# Most probable worst-case corner of a linear performance

## Statement

Let $x$ be the column vector of $n$ parameter deviations from their nominal values. It is Gaussian with mean zero and covariance matrix $C=\mathrm E[xx^{\mathsf T}]$, which is symmetric and positive definite. A performance is the linear function

$$y=a^{\mathsf T}x,\qquad a\neq 0,$$

where $a$ holds the sensitivities and a larger $y$ counts as worse. Its variance is $\mathrm E[a^{\mathsf T}xx^{\mathsf T}a]$, so its standard deviation is

$$\sigma_y=\sqrt{a^{\mathsf T}Ca}>0 .$$

Define $Q(x)=x^{\mathsf T}C^{-1}x$. For $k>0$ the $k$-sigma ellipsoid $E_k$ is the surface $Q(x)=k^2$.

**1. Extreme.** The largest value of $y$ on $E_k$ is $k\sigma_y$. It is reached at one point, the worst-case corner

$$x^*=\frac{k\,Ca}{\sqrt{a^{\mathsf T}Ca}} .$$

**2. Most probable point.** Among all $x$ with $y\ge k\sigma_y$, the probability density is largest at $x^*$, and at no other point.

**3. Dependence on the performance.** Let $z=g^{\mathsf T}x$, with $g\ne0$, be a second performance with standard deviation $\sigma_z$, and let $\gamma=g^{\mathsf T}Ca/(\sigma_y\sigma_z)$ be its correlation coefficient with $y$. At the corner of $y$,

$$z(x^*)=k\gamma\sigma_z .$$

The corners of $y$ and $z$ for the same $k$ coincide if and only if $g$ is a positive multiple of $a$. The corner thus depends on the direction of $a$ and not on its length.

Since $Q(-x)=Q(x)$ and $y(-x)=-y(x)$, the smallest value of $y$ on $E_k$ is $-k\sigma_y$, at $-x^*$.

### Two parameters

For deviations $\Delta w$ and $\Delta t$ with standard deviations $\sigma_w,\sigma_t$ and correlation coefficient $\kappa$, $|\kappa|<1$, the matrix products give

$$\sigma_y^2=a_w^2\sigma_w^2+2\kappa a_wa_t\sigma_w\sigma_t+a_t^2\sigma_t^2,$$

$$\Delta w^*=\frac{k}{\sigma_y}\left(\sigma_w^2a_w+\kappa\sigma_w\sigma_ta_t\right),\qquad
\Delta t^*=\frac{k}{\sigma_y}\left(\kappa\sigma_w\sigma_ta_w+\sigma_t^2a_t\right).$$

### Meaning of $k$

As a linear function of a Gaussian vector, $y$ is Gaussian with standard deviation $\sigma_y$. Therefore

$$P(y\le k\sigma_y)=\tfrac12\left[1+\operatorname{erf}\!\left(k/\sqrt2\right)\right].$$

This differs from the probability inside $E_k$. For $n=2$, write $C=BB^{\mathsf T}$ and $x=Bv$; the components of $v$ are then independent with unit variance, and $Q=v^{\mathsf T}v$. In polar coordinates the probability inside is

$$\int_0^k q\,e^{-q^2/2}\,dq=1-e^{-k^2/2}.$$

For $k=$ 3 the first probability is 0.99865 and the second is 0.98889. The plane $y=k\sigma_y$ touches the ellipsoid at $x^*$, and the side $y\le k\sigma_y$ contains the ellipsoid together with points outside it.

## Application: RC delay of a metal wire

### Model and sensitivities

Take a model metal wire of length $L$, width $w$, thickness $t$ and uniform resistivity $\rho$. It lies between two conducting planes, each at distance $h$, and between two neighbours of the same width and thickness. The pitch $p$ is fixed, so the spacing is $s=p-w$. Planes and neighbours are held at constant potential, the dielectric has permittivity $\varepsilon$, and the capacitance is taken as that of the four facing pairs of parallel plates. Per unit length,

$$r=\frac{\rho}{wt},\qquad c=2\varepsilon\left(\frac wh+\frac ts\right).$$

The wire is driven by an ideal source and has no load. Delay means the Elmore delay at the far end: each capacitance element $c\,d\ell$ at position $\ell$ is multiplied by the resistance $r\ell$ between it and the source. Hence

$$\tau=\int_0^L r\ell\,c\,d\ell=\frac{rcL^2}{2}
=\rho\varepsilon L^2\left(\frac1{th}+\frac1{ws}\right).$$

The parameters are $x=(\Delta w,\Delta t)^{\mathsf T}$; $\rho,\varepsilon,L,h$ and $p$ stay fixed. The performances are the first-order fractional changes of $r$, $c$ and $\tau$, so each sensitivity is the derivative of a logarithm at the nominal point. The factors $\rho$, $\varepsilon$ and $L$ cancel. With $ds/dw=-1$,

$$a^{(r)}=\begin{pmatrix}-1/w\\-1/t\end{pmatrix},\qquad
a^{(c)}=\frac{1}{w/h+t/s}\begin{pmatrix}1/h+t/s^2\\1/s\end{pmatrix},$$

$$a^{(\tau)}=\frac{1}{\frac1{th}+\frac1{ws}}
\begin{pmatrix}\frac1{ws}\left(\frac1s-\frac1w\right)\\[2pt]-\frac1{t^2h}\end{pmatrix}.$$

Because $\ln\tau=\ln r+\ln c+\text{constant}$, these satisfy $a^{(\tau)}=a^{(r)}+a^{(c)}$. A wider wire has less resistance and more capacitance. For $w>s$ the capacitance prevails, and the delay rises with width.

### Three performances, three corners

The nominal dimensions are $w=$ 60 nm, $t=$ 80 nm, $h=$ 80 nm and $p=$ 100 nm, which leaves $s=$ 40 nm. The assumed standard deviations are $\sigma_w=$ 2 nm and $\sigma_t=$ 4 nm, with an assumed correlation coefficient $\kappa=$ 0.5. For $k=$ 3 the formulas give:

| performance | $a_w$ (%/nm) | $a_t$ (%/nm) | $\Delta w^*$ (nm) | $\Delta t^*$ (nm) | $k\sigma_y$ (%) |
|---|---|---|---|---|---|
| resistance $r$ | −1.67 | −1.25 | −4.82 | −11.0 | 21.8 |
| capacitance $c$ | 2.27 | 0.909 | 5.38 | 9.99 | 21.3 |
| delay $\tau$ | 0.606 | −0.341 | 2.46 | −7.02 | 3.88 |

The worst resistance belongs to a narrow, thin wire, the worst capacitance to a wide, thick one, and the worst delay to a wide, thin one. At the resistance corner the linear delay changes by 0.834 %, and at the capacitance corner by −0.145 %. Neither corner reveals the delay extreme in the last row.

Adding the separate extremes of $r$ and $c$ would give a delay change of 43.1 %. That sum joins two different points of parameter space. The variances combine as

$$\sigma_\tau^2=\sigma_r^2+\sigma_c^2+2\gamma_{rc}\sigma_r\sigma_c,$$

and here $\gamma_{rc}=$ −0.984, so the two contributions largely cancel in the delay.

The full formula for $\tau$, evaluated at the delay corner, gives an increase of 4.34 %, against 3.88 % for the linear performance.

### Comparison with a rectangular corner

Setting $\Delta w=k\sigma_w$ and $\Delta t=-k\sigma_t$ follows the signs of the delay sensitivities but ignores the joint distribution. This point has

$$\sqrt Q=\sqrt{\frac{k^2+2\kappa k^2+k^2}{1-\kappa^2}}=k\sqrt{\frac{2}{1-\kappa}},$$

which is 6 here, so it lies outside $E_k$. The linear delay change there is 7.73 %.

The rectangular corner gives a larger linear delay change than the worst-case corner at every correlation shown, and the gap widens as $\kappa$ increases. Both changes are plotted against $\kappa$ for $k=$ 3, with the nominal dimensions and with $\sigma_w=$ 2 nm and $\sigma_t=$ 4 nm held fixed. The rectangular value stays constant, while $k\sigma_\tau$ falls through the marked value at $\kappa=$ 0.5.

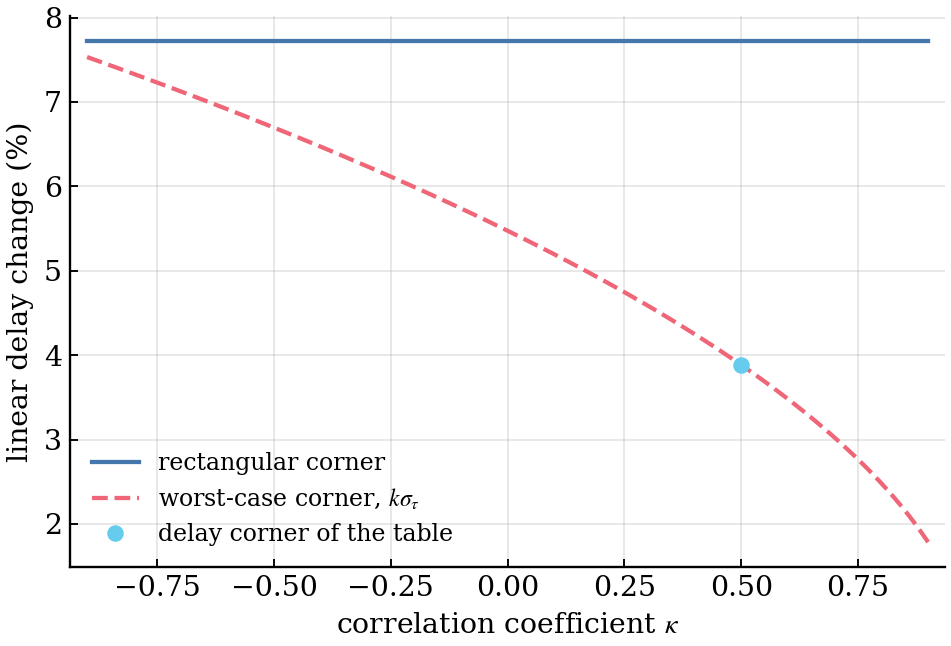

### From a limit to a corner

If a limit $y_s>0$ is prescribed instead of $k$, set $k=y_s/\sigma_y$. The most probable point that reaches the limit is then

$$x_s=\frac{y_s\,Ca}{a^{\mathsf T}Ca}.$$

For a delay limit of 5 % this gives $k=$ 3.86, $\Delta w=$ 3.16 nm and $\Delta t=$ −9.04 nm. The probability that the linear delay exceeds the limit is $\tfrac12\operatorname{erfc}(k/\sqrt2)=$ 5.61 × 10⁻⁵.

## First derivation: constrained extremum

This route starts on the ellipsoid and finds the extreme by Lagrange's method. The probability statement follows by scaling.

**Existence.** Let $\mu>0$ be the smallest eigenvalue of $C^{-1}$. On $E_k$ we have $\mu\,x^{\mathsf T}x\le Q(x)=k^2$, so $E_k$ is bounded. It is also closed, and the continuous function $y$ therefore has a maximum on it.

**Stationary points.** On $E_k$ the gradient $\nabla Q=2C^{-1}x$ does not vanish, because $x\neq0$. At a maximum there is thus a multiplier $\lambda$ with

$$a=2\lambda C^{-1}x .$$

Since $a\ne0$, also $\lambda\neq0$, and

$$x=\frac{Ca}{2\lambda}.$$

Insertion into the constraint yields

$$k^2=\frac{a^{\mathsf T}C\,C^{-1}\,Ca}{4\lambda^2}=\frac{\sigma_y^2}{4\lambda^2},
\qquad 2\lambda=\pm\frac{\sigma_y}{k}.$$

There are two candidates, $x=\pm kCa/\sigma_y$, with values

$$y=\pm\frac{k\,a^{\mathsf T}Ca}{\sigma_y}=\pm k\sigma_y .$$

The maximum exists and must be one of them, so it is the candidate with the plus sign. This proves part 1.

**Most probable point.** Take any $x$ with $y(x)\ge k\sigma_y$. Then $x\ne0$, and $q=\sqrt{Q(x)}$ is positive. The point lies on $E_q$, where part 1 gives $y(x)\le q\sigma_y$. Together,

$$k\sigma_y\le y(x)\le q\sigma_y,\qquad\text{so}\qquad q\ge k .$$

If $q=k$, both inequalities are equalities, so $x$ is the maximiser on $E_k$, which is $x^*$. The Gaussian density

$$f(x)=\frac{e^{-Q(x)/2}}{(2\pi)^{n/2}\sqrt{\det C}}$$

decreases strictly with $Q$. Its largest value under the condition $y\ge k\sigma_y$ is therefore at $x^*$ alone. This proves part 2.

**Other performances.** Substitution gives $g^{\mathsf T}x^*=k\,g^{\mathsf T}Ca/\sigma_y=k\gamma\sigma_z$. The condition $a=2\lambda C^{-1}x^*$ with $\lambda=\sigma_y/(2k)>0$ shows that the corner determines $a$ up to a positive factor. Two performances with a common corner hence have sensitivities that are positive multiples of each other. Conversely, replacing $a$ by $\alpha a$ with $\alpha>0$ multiplies both $Ca$ and $\sigma_y$ by $\alpha$ and leaves $x^*$ unchanged. This proves part 3.

## Second derivation: regression on the performance

This route starts from the random vector. It asks what a known value of $y$ says about $x$, and reaches the ellipsoid at the end. It uses no multiplier and no result of the first route.

**Splitting the parameters.** Write

$$x=b\,y+u,\qquad b=\frac{Ca}{\sigma_y^2}.$$

The covariance of $x$ with $y$ is $\mathrm E[xy]=\mathrm E[xx^{\mathsf T}]a=Ca$. The residual $u$ therefore satisfies

$$\mathrm E[uy]=Ca-b\,\sigma_y^2=0 .$$

Both $u$ and $y$ are linear functions of the same Gaussian vector, so they are jointly Gaussian; being uncorrelated, they are independent. Knowledge of $y$ leaves the mean of $u$ at zero, and

$$\mathrm E[x\mid y=k\sigma_y]=b\,k\sigma_y=\frac{k\,Ca}{\sigma_y}=x^* .$$

The corner is thus the mean parameter vector among samples whose performance equals $k\sigma_y$.

**Splitting the exponent.** From $a^{\mathsf T}b=1$ follows

$$a^{\mathsf T}u=y-a^{\mathsf T}b\,y=0 .$$

Also $b^{\mathsf T}C^{-1}=a^{\mathsf T}/\sigma_y^2$. Expansion of $Q$ gives

$$Q(x)=y^2\,b^{\mathsf T}C^{-1}b+2y\,b^{\mathsf T}C^{-1}u+Q(u)
=\frac{y^2\,a^{\mathsf T}b}{\sigma_y^2}+\frac{2y\,a^{\mathsf T}u}{\sigma_y^2}+Q(u),$$

and therefore

$$Q(x)=\frac{y^2}{\sigma_y^2}+Q(u).$$

**Most probable point.** If $y\ge k\sigma_y$, the first term is at least $k^2$ and the second is at least zero. So $Q(x)\ge k^2$, with equality exactly when $y=k\sigma_y$ and $u=0$, that is, at $x=b\,k\sigma_y=x^*$. The Gaussian density is a constant times $e^{-Q/2}$ and has its largest value there. This proves part 2.

**Extreme.** On $E_k$ the same identity reads

$$y^2=\sigma_y^2\left[k^2-Q(u)\right]\le k^2\sigma_y^2 .$$

The value $y=k\sigma_y$ requires $u=0$ and hence $x=x^*$. This point does lie on $E_k$, since the identity gives $Q(x^*)=k^2$. This proves part 1.

**Other performances.** Given $y=k\sigma_y$, the mean of $z=g^{\mathsf T}x$ is $g^{\mathsf T}x^*=k\gamma\sigma_z$. If the corners coincide, $z(x^*)$ must equal its own extreme $k\sigma_z$, so $\gamma=1$. Then

$$\operatorname{Var}\!\left(\frac{y}{\sigma_y}-\frac{z}{\sigma_z}\right)=2-2\gamma=0 .$$

As $C$ is positive definite, a linear function has zero variance only if its coefficient vector is zero. Thus $g=(\sigma_z/\sigma_y)\,a$, a positive multiple of $a$. Conversely, for $g=\alpha a$ with $\alpha>0$ we have $\sigma_z=\alpha\sigma_y$, and $Cg/\sigma_z=Ca/\sigma_y$. This proves part 3.

## What each route assumes

Both routes take $y$ as linear with $a\ne0$, measure $x$ from its mean, and use a positive definite $C$ to define $E_k$.

**The constrained extremum** uses the existence of a maximum on a closed and bounded set, and a differentiable constraint with non-vanishing gradient. Part 1 involves no probability distribution: it holds for the ellipsoid of any positive definite matrix $C$. Part 2 uses one property of the Gaussian density, its strict decrease with $Q$. The same proof covers every density that is a strictly decreasing function of $Q$.

**The regression route** uses second moments to find $b$, and joint normality to pass from zero correlation to independence. The conditional mean $Ca\,y/\sigma_y^2$ is obtained without $C^{-1}$. It therefore remains valid for a Gaussian vector with singular $C$, provided $a^{\mathsf T}Ca>0$. The split of the exponent, and with it parts 1 and 2, requires $C^{-1}$.